\section*{The geometric mean behind the gain in detachment length}

Two identical apolar surfaces separate with work of adhesion $W$ per area. An apolar probe liquid of surface tension $\gamma_L$ meets the same surface at contact angle $\theta$, measured through the liquid. Then
\begin{equation}
W=\frac{\gamma_L(1+\cos\theta)^2}{2},\qquad
\frac{L_2}{L_1}=\sqrt{\frac{1+\cos\theta_1}{1+\cos\theta_2}},
\label{eq:result}
\end{equation}
where $L_1$ and $L_2$ are the detachment lengths of one cantilever before and after its surface treatment. The comments below follow one assumption, the geometric mean for adhesion between solid and liquid.

\paragraph{1. On ``detachment length'': why a fourth root.}
Let the beam have Young's modulus $E$, width $b$, thickness $t$ and gap $g$. It is stuck flat to the substrate beyond a free length $s$, with zero slope at both ends of that length. Small-deflection bending gives the shape $y=g(3x^2/s^2-2x^3/s^3)$. With second moment of area $bt^3/12$, the energy is, up to a constant,
\begin{equation}
U(s)=\frac{Ebt^3g^2}{2s^3}+Wbs .
\end{equation}
The first term is elastic; the second is the cost of opened contact. Differentiation gives
\begin{equation}
\frac{dU}{ds}=bW\left[1-\left(\frac{L_d}{s}\right)^4\right],\qquad
L_d=\left(\frac{3Et^3g^2}{2W}\right)^{1/4}.
\end{equation}
For $s<L_d$ the energy falls as the contact recedes, so a beam no longer than $L_d$ peels back to its tip. This defines the detachment length used here. With $E$, $t$ and $g$ unchanged by the treatment, $L_2/L_1=(W_1/W_2)^{1/4}$.

\paragraph{2. On ``from the contact angle'': what the angle measures.}
Let $\gamma_S$ be the energy per area of the solid surface and $\gamma_{SL}$ that of the solid--liquid interface. On a smooth, uniform surface at equilibrium, without an adsorbed vapour film, Young's equation reads $\gamma_S=\gamma_{SL}+\gamma_L\cos\theta$. The work of separating liquid from solid is therefore
\begin{equation}
W_{SL}=\gamma_S+\gamma_L-\gamma_{SL}=\gamma_L(1+\cos\theta).
\label{eq:dupre}
\end{equation}
The angle gives the adhesion of solid to liquid. The beam needs the adhesion of solid to solid, $W=W_{SS}=2\gamma_S$. A further relation must connect the two.

\paragraph{3. On ``apolar'': where the assumption enters.}
That relation is $W_{SL}=\sqrt{W_{SS}W_{LL}}=2\sqrt{\gamma_S\gamma_L}$, with $W_{LL}=2\gamma_L$. Inserted in \eqref{eq:dupre}, it gives $\gamma_S=\gamma_L(1+\cos\theta)^2/4$ and hence \eqref{eq:result}. To drop it, write
\begin{equation}
W_{SL}=2\Phi\sqrt{\gamma_S\gamma_L},\qquad
W=\frac{\gamma_L(1+\cos\theta)^2}{2\Phi^2}.
\label{eq:phi}
\end{equation}
Here the factor $\Phi$ is taken from a model of the dispersion forces.

\paragraph{4. On the geometric mean: what it requires.}
Take isotropic molecules $i$ and $j$ at separation $r$ with the non-retarded energy $-C_{ij}/r^6$. With polarizability volumes $\alpha_i(i\xi)$ at imaginary frequency,
\begin{equation}
C_{ij}=\frac{3\hbar}{\pi}\int_0^\infty \alpha_i(i\xi)\,\alpha_j(i\xi)\,d\xi .
\end{equation}
Treat each body as a uniform half-space of number density $n_i$ and add the pair energies. Separation from a contact distance $D$ to infinity then costs
\begin{equation}
W_{ij}=\frac{\pi n_in_jC_{ij}}{12D^2}.
\end{equation}
Let $D$ be the same for the pairs solid--solid, liquid--liquid and solid--liquid. Densities and distance cancel, which leaves
\begin{equation}
\Phi=\frac{C_{SL}}{\sqrt{C_{SS}C_{LL}}}\le 1 .
\end{equation}
The bound is the Cauchy--Schwarz inequality for the integral above. Equality requires $\alpha_S(i\xi)$ and $\alpha_L(i\xi)$ to be proportional. Within this model the geometric mean thus asks for equal frequency dependence; the strengths of the two responses may differ.

\paragraph{5. The first correction.}
Give each substance one oscillator frequency, $\alpha_i(i\xi)=a_i/(1+\xi^2/\omega_i^2)$. The integral yields
\begin{equation}
C_{ij}=\frac{3\hbar}{2}\,a_ia_j\,\frac{\omega_i\omega_j}{\omega_i+\omega_j},
\end{equation}
and therefore
\begin{equation}
\Phi=\frac{2\sqrt{\omega_S\omega_L}}{\omega_S+\omega_L}
=\frac{1}{\cosh(\delta/2)},\qquad
\delta=\ln\frac{\omega_S}{\omega_L}.
\end{equation}
Since $\Phi$ is even in $\delta$, there is no linear correction. From \eqref{eq:phi},
\begin{equation}
W=\frac{\gamma_L(1+\cos\theta)^2}{2}\left[1+\frac{\delta^2}{4}+O(\delta^4)\right].
\end{equation}
At a given angle, a mismatch of frequencies means that the solid adheres to itself more strongly than the geometric mean predicts.

\paragraph{6. On the length ratio: what survives the division.}
Let $\delta_1$ and $\delta_2$ belong to the surface before and after treatment, with the same probe liquid. The fourth root gives
\begin{equation}
\frac{L_2}{L_1}=\sqrt{\frac{1+\cos\theta_1}{1+\cos\theta_2}}\;
\sqrt{\frac{\cosh(\delta_1/2)}{\cosh(\delta_2/2)}} ,
\label{eq:full}
\end{equation}
and the second factor expands as
\begin{equation}
\sqrt{\frac{\cosh(\delta_1/2)}{\cosh(\delta_2/2)}}
=1-\frac{\delta_2^2-\delta_1^2}{16}+\dots
\label{eq:first}
\end{equation}
The omitted terms are of fourth order in the mismatches. Equal values of $|\delta_1|$ and $|\delta_2|$ cancel in the ratio, although each work of adhesion is still corrected. If the treatment increases $|\delta|$, the length gain is smaller than \eqref{eq:result} states.

\paragraph{7. The size for a perfluorodecyl monolayer on silicon.}
Let the treatment change the hexadecane angle from 10$^\circ$ to 70$^\circ$ on both facing surfaces. Hexadecane and both surface states are treated as apolar, and each surface state is represented by one effective half-space. The uncorrected length ratio is 1.2161.

The frequency ratios $\omega_S/\omega_L$ are assumed parameters of the model: 1.1 before treatment and 1.3 after it. They give the following corrections.

\begin{center}
\begin{tabular}{lcc}
 & before & after\\
\hline
$\Phi$ & 0.99887 & 0.99146\\
increase of $W$ at the given angle & 0.227\,\% & 1.73\,\%
\end{tabular}
\end{center}

Equation \eqref{eq:first} lowers the length ratio by 0.373\,\%; the full factor in \eqref{eq:full} lowers it by 0.372\,\%. The corrected ratio is 1.2116. Measured against the added length $L_2/L_1-1$, the full correction removes 2.09\,\% of the gain.

\paragraph{8. How much mismatch would matter?}
Because the frequency ratios are assumed, the question can be turned round. Keep the value before treatment and ask when the length ratio falls by 5\,\%. Equation \eqref{eq:full} then requires
\begin{equation}
\cosh\frac{\delta_2}{2}=\frac{\cosh(\delta_1/2)}{(1-q)^2},
\end{equation}
where $q$ is the fractional reduction. The solutions are $\omega_S/\omega_L=$ 2.53 and its reciprocal, 0.396. Between these two values the geometric mean costs less than the chosen reduction; outside them it costs more. This criterion does not contain the contact angles, since they enter \eqref{eq:full} through a separate factor.

How far from one may the frequency ratio after treatment lie before the length ratio falls by 5\,\%? The figure shows the reduction from the full factor in \eqref{eq:full} and from the leading correction \eqref{eq:first}, with the frequency ratio before treatment held at 1.1. The full curve reaches the chosen reduction at 0.396 and 2.53; the leading correction reaches it slightly closer to one on both sides.

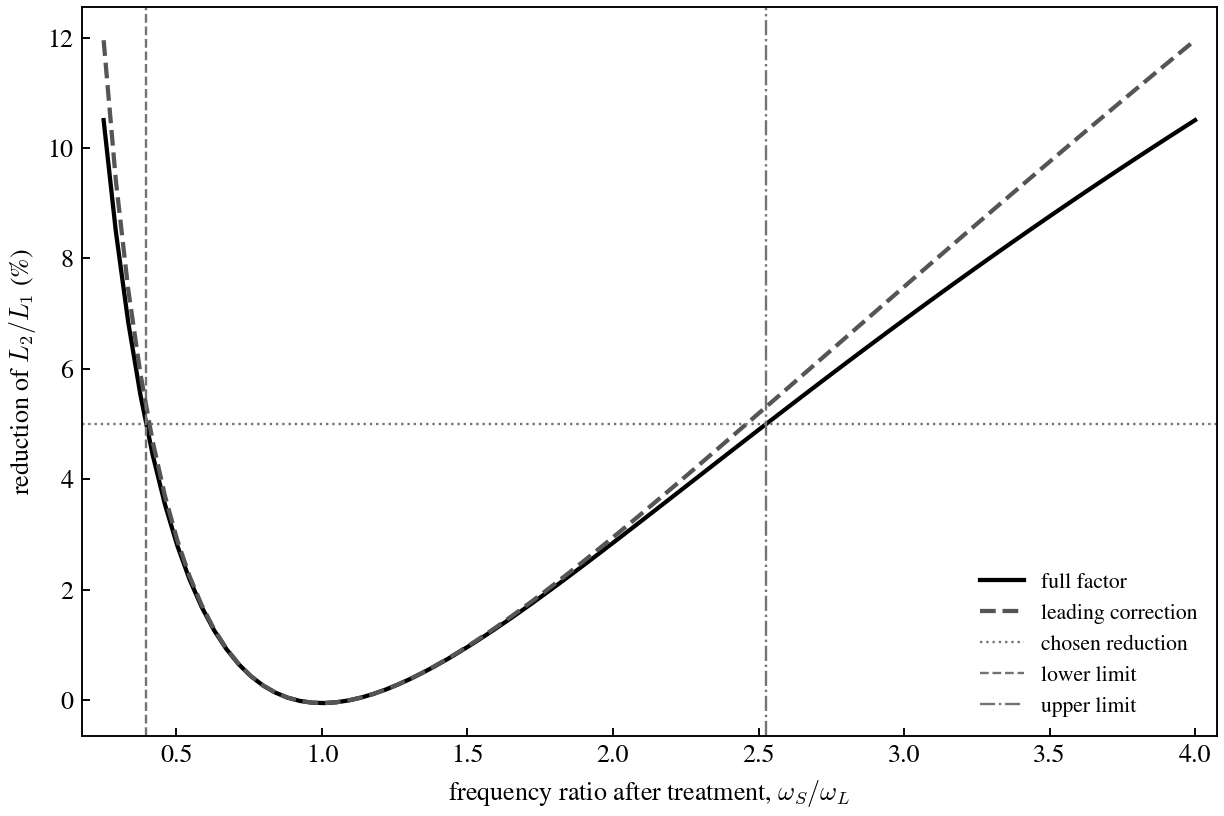

